# Cubic law for forward broadening of an electron beam in resist

I want the radial spread of a point beam at depth $z$ in a resist film, given the rate at which small-angle collisions turn the electrons. The result is
$$\langle r^2\rangle=\frac{T z^3}{3},\qquad r_{\rm rms}=\sqrt{\frac{T}{3}}\;z^{3/2},$$
where $T$ is the mean-square space angle gained per unit depth. I derive it by summing over collisions, check it with a set of moment equations, and then compute $T$ for a model film.

## Premises and conventions

The film is homogeneous and fills $z>0$. An electron enters at the origin, travelling along $+z$. Its transverse position is $\mathbf r=(x,y)$, and its direction is described by the transverse angle vector $\boldsymbol\theta=(\theta_x,\theta_y)$, in radians.

1. **Small angles.** I set $\sin\theta=\tan\theta=\theta$ and $\cos\theta=1$. Path length then equals depth, successive deflections add as plane vectors, and
$$\frac{d\mathbf r}{dz}=\boldsymbol\theta .$$
2. **Independent collisions.** Collisions form a Poisson process in depth with constant rate $\mu$ per unit length. Each one adds a deflection $\boldsymbol\chi$, independent of the other deflections and of the collision depths.
3. **Axial symmetry.** All azimuths of $\boldsymbol\chi$ are equally likely, so $\langle\boldsymbol\chi\rangle=0$.
4. **Constant statistics.** The distribution of $\boldsymbol\chi$ is the same at every depth and has a finite mean square $\langle\chi^2\rangle$. Energy loss is therefore left out of the collision law.

I define
$$T=\mu\langle\chi^2\rangle .$$
The angle here is the space angle, $\chi^2=\chi_x^2+\chi_y^2$. By axial symmetry each projected angle receives half of it, so the projected rate is $T_x=T/2$. The width $r_{\rm rms}=\sqrt{\langle r^2\rangle}$ is a radial rms distance from the axis. It is neither a diameter nor a full width at half maximum.

## From collisions to displacement

Let an electron have $n$ collisions at depths $s_1,\dots,s_n$ between 0 and $z$. A deflection $\boldsymbol\chi_i$ at depth $s_i$ changes the slope from there on. At depth $z$ it has acted over the remaining distance $z-s_i$, so it contributes the displacement $(z-s_i)\boldsymbol\chi_i$. Integrating $d\mathbf r/dz=\boldsymbol\theta$ from the origin gives
$$\boldsymbol\theta(z)=\sum_{i=1}^{n}\boldsymbol\chi_i,\qquad
\mathbf r(z)=\sum_{i=1}^{n}(z-s_i)\,\boldsymbol\chi_i .$$

I square the displacement:
$$r^2=\sum_i (z-s_i)^2\chi_i^2+\sum_{i\ne j}(z-s_i)(z-s_j)\,\boldsymbol\chi_i\cdot\boldsymbol\chi_j .$$

For $i\neq j$, independence and axial symmetry give
$$\langle\boldsymbol\chi_i\cdot\boldsymbol\chi_j\rangle=\langle\boldsymbol\chi_i\rangle\cdot\langle\boldsymbol\chi_j\rangle=0 .$$
The deflections are also independent of the depths, so the whole double sum averages to zero.

## Averaging over depths and collision number

For a Poisson process of constant rate, once $n$ is fixed, the unordered collision depths are independent and uniformly distributed on $(0,z)$. The mean-square lever arm of one collision is therefore
$$\langle(z-s)^2\rangle=\frac1z\int_0^z(z-s)^2\,ds .$$
With $w=z-s$ this becomes
$$\frac1z\int_0^z w^2\,dw=\frac{z^2}{3}.$$
Each of the $n$ diagonal terms contributes the same average, hence
$$\langle r^2\rangle_n=n\,\langle\chi^2\rangle\,\frac{z^2}{3}.$$

It remains to average over $n$. Its Poisson mean is
$$\langle n\rangle=\sum_{n=0}^{\infty}n\,e^{-\mu z}\frac{(\mu z)^n}{n!}
=\mu z\,e^{-\mu z}\sum_{n=1}^{\infty}\frac{(\mu z)^{n-1}}{(n-1)!}=\mu z .$$
Therefore
$$\boxed{\langle r^2\rangle=\mu z\,\langle\chi^2\rangle\,\frac{z^2}{3}=\frac{Tz^3}{3}}$$

Two powers of $z$ come from the squared lever arm and one from the number of collisions. The factor $1/3$ is the average of the squared lever arm, in units of $z^2$. Had all the deflection occurred at the entrance surface, every lever arm would have been $z$ and the result would have been $Tz^3$.

Taking the square root gives $r_{\rm rms}\propto z^{3/2}$. At fixed $T$, doubling the depth multiplies the rms radius by $2^{3/2}$. In one projection,
$$\langle x^2\rangle=\frac{\langle r^2\rangle}{2}=\frac{Tz^3}{6}=\frac{T_xz^3}{3}.$$
This fixes the factor of two between the space-angle and projected-angle conventions.

The argument used second moments throughout. It did not require a Gaussian beam profile or a large number of collisions.

## Check by moment equations

I now follow the beam through a thin layer $dz$. Let $\boldsymbol\delta$ be the angle added in that layer. A single collision has probability $\mu\,dz$ to first order, and multiple collisions enter at order $dz^2$. Hence
$$\langle\boldsymbol\delta\rangle=0,\qquad \langle\delta^2\rangle=\mu\langle\chi^2\rangle\,dz=T\,dz ,$$
and $\boldsymbol\delta$ is independent of the position and angle with which the electron enters the layer.

The angle changes from $\boldsymbol\theta$ to $\boldsymbol\theta+\boldsymbol\delta$. Its mean square grows by $\langle\delta^2\rangle$, because the cross term vanishes. The position changes by $\boldsymbol\theta\,dz$ to the order needed. Keeping first-order terms gives
$$\frac{d\langle\theta^2\rangle}{dz}=T,\qquad
\frac{d\langle\mathbf r\cdot\boldsymbol\theta\rangle}{dz}=\langle\theta^2\rangle,\qquad
\frac{d\langle r^2\rangle}{dz}=2\langle\mathbf r\cdot\boldsymbol\theta\rangle .$$

All three moments start at zero for the point beam. I integrate them in order:
$$\langle\theta^2\rangle=Tz,$$
$$\langle\mathbf r\cdot\boldsymbol\theta\rangle=\int_0^z Ts\,ds=\frac{Tz^2}{2},$$
$$\langle r^2\rangle=2\int_0^z\frac{Ts^2}{2}\,ds=\frac{Tz^3}{3}.$$
This agrees with the collision sum.

The same equations accept a beam of finite size. Let the entrance moments be $\langle r^2\rangle_0$, $\langle\mathbf r\cdot\boldsymbol\theta\rangle_0$ and $\langle\theta^2\rangle_0$. Successive integration then gives
$$\langle r^2\rangle=\langle r^2\rangle_0+2z\langle\mathbf r\cdot\boldsymbol\theta\rangle_0+z^2\langle\theta^2\rangle_0+\frac{Tz^3}{3}.$$
The cubic term is thus the scattering contribution to the squared width. For a parallel beam of finite size, the entrance width and the scattering width add in quadrature.

## Position and angle at the exit

The nonzero cross moment means that outward-displaced electrons tend to be moving outward. To express this as a length, I approximate $\mathbf r$ by $\ell\boldsymbol\theta$ and choose $\ell$ to minimise the mean-square residual:
$$\langle|\mathbf r-\ell\boldsymbol\theta|^2\rangle=\frac{Tz^3}{3}-\ell Tz^2+\ell^2Tz .$$
Setting the derivative with respect to $\ell$ to zero gives $-Tz^2+2\ell Tz=0$, so $\ell=z/2$. The second derivative, $2Tz$, is positive, so this is the minimum. The residual is
$$Tz^3\left(\frac13-\frac12+\frac14\right)=\frac{Tz^3}{12}.$$

When the exit directions are traced straight back, the smallest mean-square spread therefore lies at half the film depth. That spread is nonzero because the collisions are distributed through the film.

## Width averaged through the film

For energy deposition I add one premise: each electron deposits the same energy per unit depth, at its own transverse position. For film thickness $t$, the second moment of the deposited energy, averaged over depth, is
$$\overline{\langle r^2\rangle}=\frac1t\int_0^t\frac{Tz^3}{3}\,dz=\frac{Tt^3}{12}.$$
This is one quarter of the value at the bottom of the film. The corresponding rms radius is half the exit radius.

## Calculating $T$ from a collision model

I need $T$ for a given beam energy. I take identical atoms of number density $N$ and replace each by the screened Coulomb potential
$$V(R)=-\frac{Ze^2}{4\pi\varepsilon_0R}\,e^{-R/a},$$
where $R$ is the distance from the nucleus and $a$ is the screening length. I use the first Born approximation for a scalar relativistic electron wave, to first order in $V$. Spin is left out.

Let $m$ be the electron mass, $E$ the kinetic energy, $\gamma=1+E/(mc^2)$, $p=\gamma mv=\hbar k$, and $\hbar q$ the momentum transfer. The scattering amplitude is
$$f=-\frac{2\gamma m}{\hbar^2q}\int_0^\infty R\,V(R)\sin(qR)\,dR .$$
The factor $R$ cancels the $1/R$ in the potential. The remaining integral is
$$\int_0^\infty e^{-R/a}\sin(qR)\,dR=\frac{q}{q^2+a^{-2}},$$
so
$$f=\frac{2\gamma m}{\hbar^2}\,\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{1}{q^2+a^{-2}} .$$

For small angles $q=k\chi$. Since $\hbar^2k^2/(\gamma m)=pv$, squaring the amplitude gives
$$\frac{d\sigma}{d\Omega}=\frac{A}{(\chi^2+\chi_0^2)^2},\qquad
A=\left(\frac{2Ze^2}{4\pi\varepsilon_0\,pv}\right)^2,\qquad
\chi_0=\frac{\hbar}{pa}.$$

I retain deflections up to a cutoff $\chi_m$. A Poisson process split according to deflection angle gives independent Poisson processes. Selecting electrons with no deflection above $\chi_m$ therefore leaves the statistics of their smaller deflections unchanged. The calculated width belongs to this forward group.

With $d\Omega=2\pi\chi\,d\chi$,
$$T=N\int\chi^2\,d\sigma=2\pi NA\int_0^{\chi_m}\frac{\chi^3\,d\chi}{(\chi^2+\chi_0^2)^2}.$$
I substitute $u=\chi^2$:
$$T=\pi NA\int_0^{\chi_m^2}\frac{u\,du}{(u+\chi_0^2)^2}
=\pi NA\left[\ln(u+\chi_0^2)+\frac{\chi_0^2}{u+\chi_0^2}\right]_0^{\chi_m^2}.$$
Evaluating the limits gives
$$T=\pi NA\left[\ln\left(1+\frac{\chi_m^2}{\chi_0^2}\right)-\frac{\chi_m^2}{\chi_m^2+\chi_0^2}\right].$$
The rate of retained collisions follows in the same way:
$$\mu=2\pi NA\int_0^{\chi_m}\frac{\chi\,d\chi}{(\chi^2+\chi_0^2)^2}
=\pi NA\left[\frac1{\chi_0^2}-\frac1{\chi_m^2+\chi_0^2}\right].$$

## Numerical illustration

I represent the novolak film by a model resist of thickness 300 nm, with a beam of 20 keV. The model has four assumed parameters: atomic number $Z=$ 6, number density $N=$ 5 × 10²² cm$^{-3}$, screening length $a=$ 0.025 nm and cutoff $\chi_m=$ 0.3 rad. The numbers below are results for this model, not measured properties of novolak.

The relativistic kinematic relations are
$$p=\frac{\sqrt{E(E+2mc^2)}}{c},\qquad pv=\frac{E(E+2mc^2)}{E+mc^2}.$$
They give $pv=$ 39.2 keV and a screening angle $\chi_0=$ 0.0547 rad. The collision formula then gives

$T=$ 7.52 × 10⁻⁵ rad$^2$ nm$^{-1}$.

At the bottom of the film, the cubic law yields:

| Quantity | Value |
|---|---:|
| rms space angle, $\sqrt{Tt}$ | 0.150 rad |
| $\langle r^2\rangle=Tt^3/3$ | 677 nm² |
| radial rms width, $r_{\rm rms}$ | 26.0 nm |
| projected rms width, $x_{\rm rms}$ | 18.4 nm |
| depth-averaged radial rms width | 13.0 nm |

The mean number of retained collisions is $\mu t=$ 2.96. A fraction $e^{-\mu t}=$ 0.0520 of the forward group has no collision and stays at $r=0$. The model profile therefore contains an unscattered point component and is not Gaussian, while its second moment still obeys the cubic law. For the assumed parameters, the forward radial rms width at the bottom of the film is **26.0 nm**.

Depth $z$ runs from 0 to 300 nm in the plot of $r_{\rm rms}$ for three beam energies, with $Z=$ 6, $N=$ 5 × 10²² cm$^{-3}$, $a=$ 0.025 nm and $\chi_m=$ 0.3 rad held fixed. Each curve steepens with depth as $z^{3/2}$, so most of the broadening appears in the lower part of the film. A higher beam energy reduces the width at every depth without changing this shape.

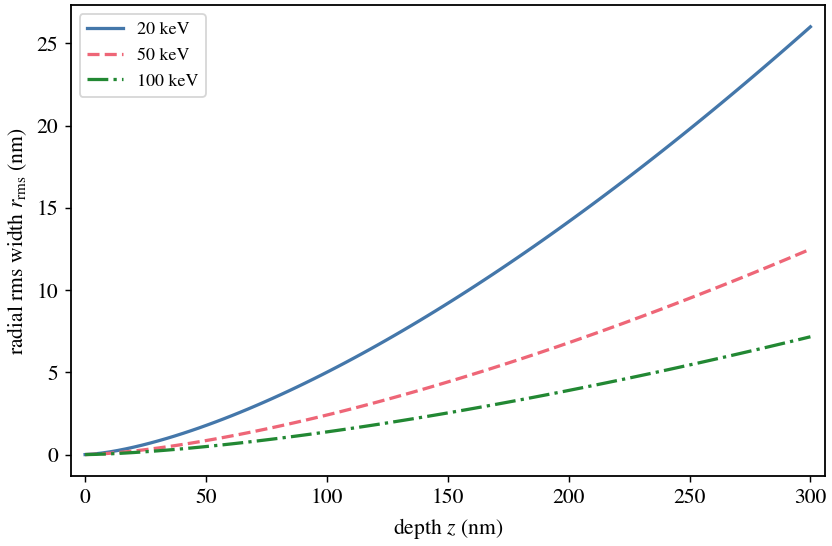

